\section*{Product rule and cross-suppression in electron spin echo envelope modulation}

\textbf{Problem.} An electron spin $S=1/2$ is coupled to $N$ nuclei that do not interact with one another.
(a) Express the two-pulse and three-pulse echo amplitudes as traces over the nuclear states.
(b) Reduce them to single-nucleus factors.
(c) Find which combination lines occur in the three-pulse signal, and how the lines of one nucleus are changed by the others.
(d) Evaluate the factors for nuclear spins $1/2$ and $5/2$ without quadrupole interaction.
(e) Apply the result to a model of Cu$^{2+}$ in a zeolite with one $^{27}$Al and one $^{1}$H neighbour.

\subsection*{Premises and conventions}

Hamiltonians are written in angular frequency units. The electron states are $\alpha$, with $m_\alpha=+1/2$, and $\beta$, with $m_\beta=-1/2$. The index $\mu$ stands for either, and the states with a given $\mu$ form a manifold. Nucleus $l$ has spin $I_l$ and $d_l=2I_l+1$ states, and $d=\prod_l d_l$. The results hold under the following premises.

\begin{enumerate}
\item The electron is in the high-field limit, so that terms not commuting with $S_z$ are dropped. In the frame rotating at the microwave frequency,
\begin{equation}
H=\Omega S_z+\sum_{l=1}^{N}\left[-\omega_{I,l}I_{z,l}+S_z\left(A_lI_{z,l}+B_lI_{x,l}\right)+Q_l\right].
\label{eq:H}
\end{equation}
Here $\Omega$ is the resonance offset, $\omega_{I,l}$ the nuclear Larmor frequency, and $A_l$ and $B_l$ the secular and pseudosecular hyperfine couplings. The quadrupole term $Q_l$ acts on nucleus $l$ alone. No term contains two nuclei.

\item The pulses are instantaneous rotations $R_\vartheta=\exp(-i\vartheta S_x)$ of the electron and do not act on the nuclei.

\item The initial density operator, apart from a multiple of the identity and a constant factor, is $\rho=-S_z$. The nuclei are unpolarised.

\item There is no relaxation, and all centres have the same nuclear parameters, as for a single orientation.

\item The signal is $\mathrm{tr}(\rho S_+)$. The echo is the contribution of the coherence pathway whose phase is independent of $\Omega$ for all delays; the other pathways are taken as removed. The amplitude $V$ is the echo divided by its value with all nuclear terms of $H$ set to zero.
\end{enumerate}

\subsection*{(a) The echoes as traces}

Because $H$ commutes with $S_z$, it is block diagonal in the electron states. The block of manifold $\mu$ is $m_\mu\Omega+H_\mu$, with
\begin{equation}
H_\mu=\sum_l h_{\mu,l},\qquad
h_{\mu,l}=(m_\mu A_l-\omega_{I,l})I_{z,l}+m_\mu B_lI_{x,l}+Q_l .
\label{eq:h}
\end{equation}
Split $\rho$ into the nuclear operators $\rho_{\mu\mu'}=\langle\mu|\rho|\mu'\rangle$. Since $S_+=|\alpha\rangle\langle\beta|$, the signal is $\mathrm{tr}\,\rho_{\beta\alpha}$. With $U_\mu=\exp(-iH_\mu\tau)$, a delay $\tau$ acts as
\begin{equation}
\begin{aligned}
\rho_{\alpha\beta}&\to e^{-i\Omega\tau}U_\alpha\rho_{\alpha\beta}U_\beta^\dagger,\\
\rho_{\beta\alpha}&\to e^{+i\Omega\tau}U_\beta\rho_{\beta\alpha}U_\alpha^\dagger,\\
\rho_{\mu\mu}&\to U_\mu\rho_{\mu\mu}U_\mu^\dagger .
\end{aligned}
\label{eq:free}
\end{equation}
A pulse acts as $\rho\to R\rho R^\dagger$, where in the basis $(\alpha,\beta)$
\begin{equation}
R_{\pi/2}=\frac{1}{\sqrt2}\begin{pmatrix}1&-i\\-i&1\end{pmatrix},\qquad
R_{\pi}=-i\begin{pmatrix}0&1\\1&0\end{pmatrix}.
\end{equation}
All these maps are linear, so each block can be followed separately.

Both sequences begin with a $\pi/2$ pulse, which turns $-S_z$ into $S_y$, so that $\rho_{\alpha\beta}$ is $1/(2i)$ times the nuclear identity. Both end with a delay $\tau$, in which the detected block gains the phase $e^{+i\Omega\tau}$. By premise 5 the echo comes from the block that gains the opposite phase in the first delay. This is $\rho_{\alpha\beta}$, which at the end of that delay equals
\begin{equation}
X=\frac{1}{2i}\,e^{-i\Omega\tau}U_\alpha U_\beta^\dagger .
\end{equation}

\textbf{Two pulses} ($\pi/2$, $\tau$, $\pi$, $\tau$, echo). The $\pi$ pulse exchanges $\alpha$ and $\beta$ and so moves $X$ into the block $\rho_{\beta\alpha}$. By \eqref{eq:free} the second delay turns it into $U_\beta U_\alpha U_\beta^\dagger U_\alpha^\dagger/(2i)$. For $H_\mu=0$ the trace is $d/(2i)$, and therefore
\begin{equation}
V_{2p}(\tau)=\frac1d\,\mathrm{tr}\left(U_\beta U_\alpha U_\beta^\dagger U_\alpha^\dagger\right).
\label{eq:two}
\end{equation}

\textbf{Three pulses} ($\pi/2$, $\tau$, $\pi/2$, $T$, $\pi/2$, $\tau$, echo). The second pulse gives
\begin{equation}
R_{\pi/2}\begin{pmatrix}0&X\\0&0\end{pmatrix}R_{\pi/2}^\dagger
=\frac12\begin{pmatrix}iX&X\\X&-iX\end{pmatrix}.
\end{equation}
During $T$ the off-diagonal blocks gain the phases $e^{\mp i\Omega T}$, and premise 5 removes them. With $W_\mu=\exp(-iH_\mu T)$ the diagonal blocks become
\begin{equation}
Y_\alpha=\frac i2\,W_\alpha XW_\alpha^\dagger,\qquad
Y_\beta=-\frac i2\,W_\beta XW_\beta^\dagger .
\end{equation}
The third pulse produces $\rho_{\beta\alpha}=(Y_\alpha-Y_\beta)/(2i)$, and after the last delay
\begin{equation}
\rho_{\beta\alpha}=\frac{1}{8i}\sum_{\mu}U_\beta W_\mu U_\alpha U_\beta^\dagger W_\mu^\dagger U_\alpha^\dagger .
\end{equation}
For $H_\mu=0$ the trace is $d/(4i)$. The operators $U_\mu$ and $W_\mu$ of one manifold commute and combine to $G_\mu=\exp(-iH_\mu t)$, where $t=\tau+T$. Hence
\begin{equation}
\begin{gathered}
V_{3p}=\tfrac12\left(V^\alpha+V^\beta\right),\\
V^\alpha=\frac1d\,\mathrm{tr}\left(U_\beta G_\alpha U_\beta^\dagger G_\alpha^\dagger\right),\qquad
V^\beta=\frac1d\,\mathrm{tr}\left(G_\beta U_\alpha G_\beta^\dagger U_\alpha^\dagger\right).
\end{gathered}
\label{eq:three}
\end{equation}
The superscript names the manifold occupied during $T$. At $t=\tau$ both traces reduce to \eqref{eq:two}.

\subsection*{(b) The product rules}

The terms $h_{\mu,l}$ of different nuclei act on different factors of the nuclear state space and commute. The exponential of their sum is therefore a tensor product:
\begin{equation}
U_\mu=\bigotimes_l u_{\mu,l},\quad G_\mu=\bigotimes_l g_{\mu,l},\qquad
u_{\mu,l}=e^{-ih_{\mu,l}\tau},\quad g_{\mu,l}=e^{-ih_{\mu,l}t}.
\end{equation}
Tensor products multiply factor by factor, the trace of a tensor product is the product of the traces, and $d=\prod_l d_l$. Each trace in \eqref{eq:two} and \eqref{eq:three} thus splits into the single-nucleus factors
\begin{equation}
\begin{aligned}
V_l^\alpha&=\frac{1}{d_l}\,\mathrm{tr}\left(u_{\beta,l}\,g_{\alpha,l}\,u_{\beta,l}^\dagger\,g_{\alpha,l}^\dagger\right),\\
V_l^\beta&=\frac{1}{d_l}\,\mathrm{tr}\left(g_{\beta,l}\,u_{\alpha,l}\,g_{\beta,l}^\dagger\,u_{\alpha,l}^\dagger\right),
\end{aligned}
\label{eq:single}
\end{equation}
whose common value at $t=\tau$ is called $V_{2p,l}$. The result is
\begin{equation}
\boxed{\;V_{2p}=\prod_l V_{2p,l},\qquad
V_{3p}=\frac12\left[\prod_l V_l^\alpha+\prod_l V_l^\beta\right].\;}
\label{eq:rule}
\end{equation}
The sum over manifolds stands outside the products because each term of \eqref{eq:three} comes from one diagonal block, in which all nuclei evolve under the same electron state during $T$.

A nucleus alone would give $V_{3p,l}=(V_l^\alpha+V_l^\beta)/2$. For two nuclei, subtracting the product of these signals from \eqref{eq:rule} leaves
\begin{equation}
V_{3p}-V_{3p,1}V_{3p,2}=\tfrac14\left(V_1^\alpha-V_1^\beta\right)\left(V_2^\alpha-V_2^\beta\right).
\end{equation}
The simple product therefore gives a wrong three-pulse signal whenever both nuclei have unequal factors in the two manifolds.

\subsection*{(c) Combination lines and cross-suppression}

Hold $\tau$ fixed and regard the signal as a function of $t$. Let $|\mu r\rangle$ be the eigenstates of $h_{\mu,l}$, with eigenvalues $\varepsilon_{\mu r}$. In this basis $g_{\mu,l}$ is diagonal, and \eqref{eq:single} becomes
\begin{equation}
V_l^\mu=\sum_{r,s}p_{rs}^\mu\,e^{i(\varepsilon_{\mu r}-\varepsilon_{\mu s})t},
\label{eq:spectral}
\end{equation}
with the $\tau$-dependent weights
\begin{equation}
p_{rs}^\alpha=\frac{\left|\langle\alpha r|u_{\beta,l}|\alpha s\rangle\right|^2}{d_l},\qquad
p_{rs}^\beta=\frac{\left|\langle\beta s|u_{\alpha,l}|\beta r\rangle\right|^2}{d_l}.
\label{eq:weights}
\end{equation}
The frequencies in $V_l^\mu$ are thus nuclear transition frequencies of manifold $\mu$, while the other manifold enters through the weights. The weights are non-negative. They sum to 1, because each of the $d_l$ rows of a unitary matrix has unit norm.

Collect the terms with $\varepsilon_{\mu r}=\varepsilon_{\mu s}$ into a constant $c_l^\mu$ and the oscillating terms into $F_l^\mu$:
\begin{equation}
V_l^\mu=c_l^\mu(\tau)+F_l^\mu(\tau,t),\qquad 0\le c_l^\mu\le1 .
\label{eq:split}
\end{equation}
The bounds hold because $c_l^\mu$ is a partial sum of the weights. The oscillating terms have total weight $1-c_l^\mu$, which we take as the measure of modulation depth. Inserting \eqref{eq:split} into \eqref{eq:rule} and ordering by the number of oscillating factors gives
\begin{equation}
\begin{aligned}
V_{3p}=\frac12\sum_\mu\Bigg[&\prod_l c_l^\mu+\sum_l F_l^\mu\prod_{l'\ne l}c_{l'}^\mu\\
&+\sum_{l<l'}F_l^\mu F_{l'}^\mu\prod_{l''\ne l,l'}c_{l''}^\mu+\dots\Bigg].
\end{aligned}
\label{eq:expand}
\end{equation}

\textbf{Combination lines.} A product $F_l^\mu F_{l'}^\mu$ oscillates at sums and differences of frequencies of the two nuclei. Every product in \eqref{eq:expand} carries a single index $\mu$. Three-pulse internuclear combination lines therefore join $\alpha$ frequencies with $\alpha$ frequencies, or $\beta$ with $\beta$. No term joins an $\alpha$ frequency with a $\beta$ frequency.

\textbf{Cross-suppression.} Nucleus $l$ alone would contribute $F_l^\mu/2$. By the second term of \eqref{eq:expand}, each of its lines that coincides with no other line is changed in the ratio
\begin{equation}
\boxed{\;\frac{\text{amplitude with the other nuclei}}{\text{amplitude alone}}=\prod_{l'\ne l}c_{l'}^\mu(\tau)\le1 .\;}
\label{eq:supp}
\end{equation}
A deeply modulating nucleus has a small constant term and scales down all lines of the other nuclei in that manifold by this term. Since the factor is non-negative, it cannot invert a line.

\subsection*{(d) Explicit factors for $Q_l=0$}

Drop the index $l$. Equation \eqref{eq:h} now reads $h_\mu=\mathbf w_\mu\cdot\mathbf I$, with $\mathbf w_\mu=(m_\mu B,\,0,\,m_\mu A-\omega_I)$. The nuclear frequencies, taken to be nonzero, are the lengths of these vectors:
\begin{equation}
\omega_{\alpha}=\sqrt{\left(\omega_I-\tfrac A2\right)^2+\tfrac{B^2}{4}},\qquad
\omega_{\beta}=\sqrt{\left(\omega_I+\tfrac A2\right)^2+\tfrac{B^2}{4}} .
\label{eq:freq}
\end{equation}
Since $|\mathbf w_\alpha\times\mathbf w_\beta|=|B\omega_I|$, the angle $\theta$ between the vectors obeys
\begin{equation}
k\equiv\sin^2\theta=\left(\frac{B\omega_I}{\omega_\alpha\omega_\beta}\right)^2 .
\label{eq:k}
\end{equation}

\textbf{Spin 1/2.} Both traces in \eqref{eq:single} have the form $\frac12\mathrm{tr}(D_1D_2D_1^\dagger D_2^\dagger)$ with $D_j=\cos x_j-i\sin x_j\,\mathbf e_j\cdot\boldsymbol\sigma$. Here $\boldsymbol\sigma$ is the vector of Pauli matrices, $\mathbf e_j$ is the unit vector along the relevant $\mathbf w_\mu$, and $x_j$ is half the precession angle. Conjugation by $D_1$ rotates $\mathbf e_2$ through $2x_1$ about $\mathbf e_1$, into a vector $\mathbf e_2'$ with
\begin{equation}
\mathbf e_2'\cdot\mathbf e_2=\cos^2\theta+\sin^2\theta\cos2x_1=1-2k\sin^2x_1 .
\end{equation}
The Pauli matrices are traceless and obey $\mathrm{tr}(\sigma_i\sigma_j)=2\delta_{ij}$, so
\begin{equation}
\tfrac12\mathrm{tr}\left(D_1D_2D_1^\dagger D_2^\dagger\right)
=\cos^2x_2+\mathbf e_2'\cdot\mathbf e_2\,\sin^2x_2
=1-2k\sin^2x_1\sin^2x_2 .
\end{equation}
The half angles are $\omega_\beta\tau/2$ and $\omega_\alpha t/2$ for $V^\alpha$, and $\omega_\beta t/2$ and $\omega_\alpha\tau/2$ for $V^\beta$. Writing $v$ for the spin-1/2 factors, we obtain
\begin{equation}
\begin{gathered}
v^\mu=1-b^\mu+b^\mu\cos\omega_\mu t,\\
b^\alpha=k\sin^2\frac{\omega_\beta\tau}{2},\qquad
b^\beta=k\sin^2\frac{\omega_\alpha\tau}{2}.
\end{gathered}
\label{eq:half}
\end{equation}
The constant term is $c^\mu=1-b^\mu$. Setting $t=\tau$ gives
\begin{equation}
\begin{aligned}
v_{2p}=1-\frac k2&+\frac k2\left[\cos\omega_\alpha\tau+\cos\omega_\beta\tau\right]\\
&-\frac k4\left[\cos(\omega_\alpha+\omega_\beta)\tau+\cos(\omega_\alpha-\omega_\beta)\tau\right].
\end{aligned}
\end{equation}
Each two-pulse factor contains both manifolds. The product for two spin-1/2 nuclei therefore has lines at $\omega_{\alpha,1}\pm\omega_{\beta,2}$, each of amplitude $k_1k_2/8$, which have no counterpart in \eqref{eq:expand}.

\textbf{Spin 5/2.} For any $I$, the four operators in \eqref{eq:single} represent the same elements of the rotation group SU(2) as for a spin 1/2 with the same $\mathbf w_\mu$. Their product is a rotation through an angle $\Phi$, and the spin-1/2 trace fixes $\cos(\Phi/2)=v^\mu$. For spin $I$ the eigenvalues of this rotation are $e^{-iM\Phi}$ with $M=-I,\dots,I$, and the geometric sum gives
\begin{equation}
V^\mu=\frac{\sin[(2I+1)\Phi/2]}{(2I+1)\sin(\Phi/2)} .
\end{equation}
For $I=5/2$ expand the sine of the sixfold angle, and put $v=v^\mu=1-2y$ with $y=b^\mu\sin^2(\varphi/2)$ and $\varphi=\omega_\mu t$:
\begin{equation}
\begin{aligned}
V^\mu&=\tfrac13\left(16v^5-16v^3+3v\right)\\
&=1-\tfrac{70}{3}y+\tfrac{448}{3}y^2-384y^3+\tfrac{1280}{3}y^4-\tfrac{512}{3}y^5 .
\end{aligned}
\end{equation}
The binomial theorem gives
\begin{equation}
\sin^{2j}\frac\varphi2=\frac{1}{4^j}\left[\binom{2j}{j}+2\sum_{n=1}^{j}(-1)^n\binom{2j}{j-n}\cos n\varphi\right].
\end{equation}
Hence $V^\mu=c^\mu+\sum_{n=1}^5a_n^\mu\cos n\omega_\mu t$. Collecting the terms with $n=0$ and $n=1$, with $b=b^\mu$, yields
\begin{equation}
\begin{aligned}
c^\mu&=1-\tfrac{35}{3}b+56b^2-120b^3+\tfrac{350}{3}b^4-42b^5,\\
a_1^\mu&=\tfrac{35}{3}b-\tfrac{224}{3}b^2+180b^3-\tfrac{560}{3}b^4+70b^5 .
\end{aligned}
\label{eq:ca}
\end{equation}
The weights sum to 1, so $\sum_n a_n^\mu=1-c^\mu$. For either spin, $b^\alpha=0$ and $c^\alpha=1$ when $\omega_\beta\tau$ is a multiple of $2\pi$. At such a blind spot the nucleus neither modulates nor suppresses in manifold $\alpha$. The same holds with $\alpha$ and $\beta$ exchanged.

\subsection*{(e) Numerical illustration}

The model of the Cu$^{2+}$ site consists of an electron spin $1/2$, one $^{27}$Al with assumed spin $5/2$ and zero quadrupole term, and one $^{1}$H with assumed spin $1/2$. The copper nucleus is left out. All the following frequencies are assumed parameters, and the results are those of the model.

For aluminium, $\omega_I/2\pi$ = 3.9 MHz, $A/2\pi$ = 3 MHz and $B/2\pi$ = 1.2 MHz. For the proton, $\omega_I/2\pi$ = 15 MHz, $A/2\pi$ = 2 MHz and $B/2\pi$ = 4 MHz. The delay is $\tau$ = 170 ns. Equations \eqref{eq:freq} and \eqref{eq:k} give $k_{\mathrm{Al}}$ = 0.121 and $k_{\mathrm H}$ = 0.0692.

The product rule \eqref{eq:rule} becomes
\begin{equation}
V_{3p}=\frac12\sum_\mu\left[c_{\mathrm{Al}}^\mu+\sum_{n=1}^5a_n^\mu\cos n\omega_{\mu,\mathrm{Al}}t\right]
\left[1-b_{\mathrm H}^\mu+b_{\mathrm H}^\mu\cos\omega_{\mu,\mathrm H}t\right].
\label{eq:model}
\end{equation}
The proton line of manifold $\mu$ has the cosine amplitude $b_{\mathrm H}^\mu c_{\mathrm{Al}}^\mu/2$, against $b_{\mathrm H}^\mu/2$ for the proton alone. Each combination line at $|\omega_{\mu,\mathrm H}\pm n\omega_{\mu,\mathrm{Al}}|$ has the amplitude $b_{\mathrm H}^\mu a_n^\mu/4$. The ten combination amplitudes of a manifold add up to $b_{\mathrm H}^\mu(1-c_{\mathrm{Al}}^\mu)/2$, which is the amplitude lost by the proton line.

Equations \eqref{eq:freq}, \eqref{eq:half} and \eqref{eq:ca} give the following values, with amplitudes in per cent of the unmodulated echo.

\begin{center}
\begin{tabular}{lcc}
\hline
 & $\mu=\alpha$ & $\mu=\beta$\\
\hline
$\omega_{\mu,\mathrm{Al}}/2\pi$ (MHz) & 2.47 & 5.43\\
$\omega_{\mu,\mathrm H}/2\pi$ (MHz) & 14.14 & 16.12\\
$b_{\mathrm{Al}}^\mu$ & 0.0068 & 0.1138\\
$b_{\mathrm H}^\mu$ & 0.0365 & 0.0631\\
$c_{\mathrm{Al}}^\mu$ & 0.923 & 0.239\\
$a_1^\mu$ & 0.076 & 0.596\\
Proton line, alone (\%) & 1.83 & 3.16\\
Proton line, with Al (\%) & 1.69 & 0.76\\
Sum line, $n=1$ (MHz) & 16.62 & 21.56\\
Difference line, $n=1$ (MHz) & 11.67 & 10.69\\
Each of these two lines (\%) & 0.07 & 0.94\\
\hline
\end{tabular}
\end{center}

The simple product $V_{3p,\mathrm{Al}}V_{3p,\mathrm H}$ would contain a line of amplitude $b_{\mathrm H}^\alpha a_1^\beta/8$ = 0.27\,\% at $(\omega_{\alpha,\mathrm H}+\omega_{\beta,\mathrm{Al}})/2\pi$ = 19.58 MHz. The signal \eqref{eq:model} has no line at that frequency.

No other line of \eqref{eq:model} coincides with either proton line, so \eqref{eq:supp} applies to both. Here $\omega_{\beta,\mathrm{Al}}\tau/2\pi$ = 0.92, which places aluminium near a blind spot of manifold $\alpha$, and the $\alpha$ proton line keeps 92\,\% of its amplitude. In manifold $\beta$ aluminium modulates deeply. The $\beta$ proton line keeps 24\,\% and is weaker than each of its two $n=1$ combination lines. The ratio of the $\beta$ to the $\alpha$ proton amplitude falls from 1.73 for the proton alone to 0.448 in the presence of aluminium, so cross-suppression reverses the order of the two proton lines with the proton couplings unchanged.

The proton amplitudes with aluminium, $b_{\mathrm H}^\mu c_{\mathrm{Al}}^\mu/2$, are compared in the figure with those of the proton alone, $b_{\mathrm H}^\mu/2$, as the aluminium coupling $B$ is varied at $\tau$ = 170 ns with all other parameters of the model fixed. At $B=0$ aluminium does not modulate and suppresses neither line. As $B$ grows, the $\alpha$ line stays near the blind spot and loses little, while the $\beta$ line falls steeply and drops below it before the marked model value $B/2\pi$ = 1.2 MHz is reached.

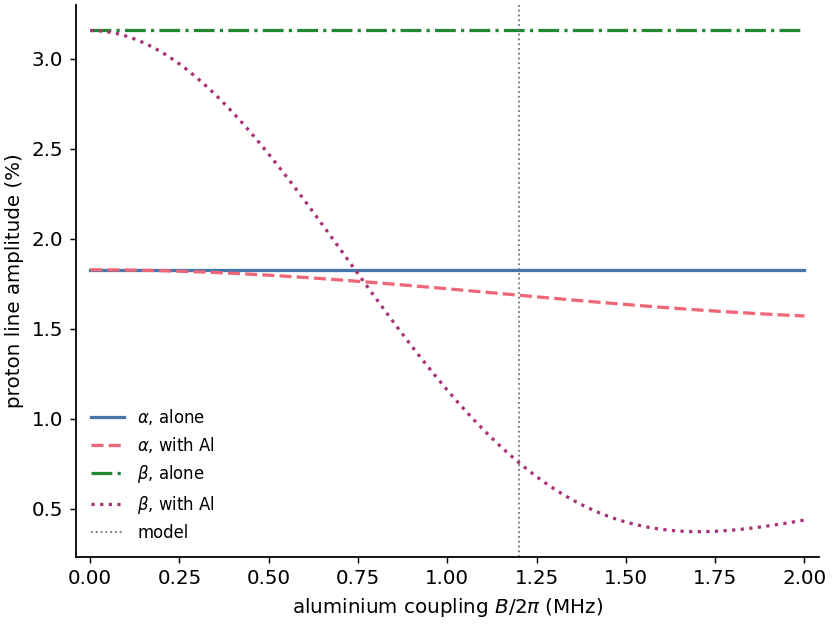

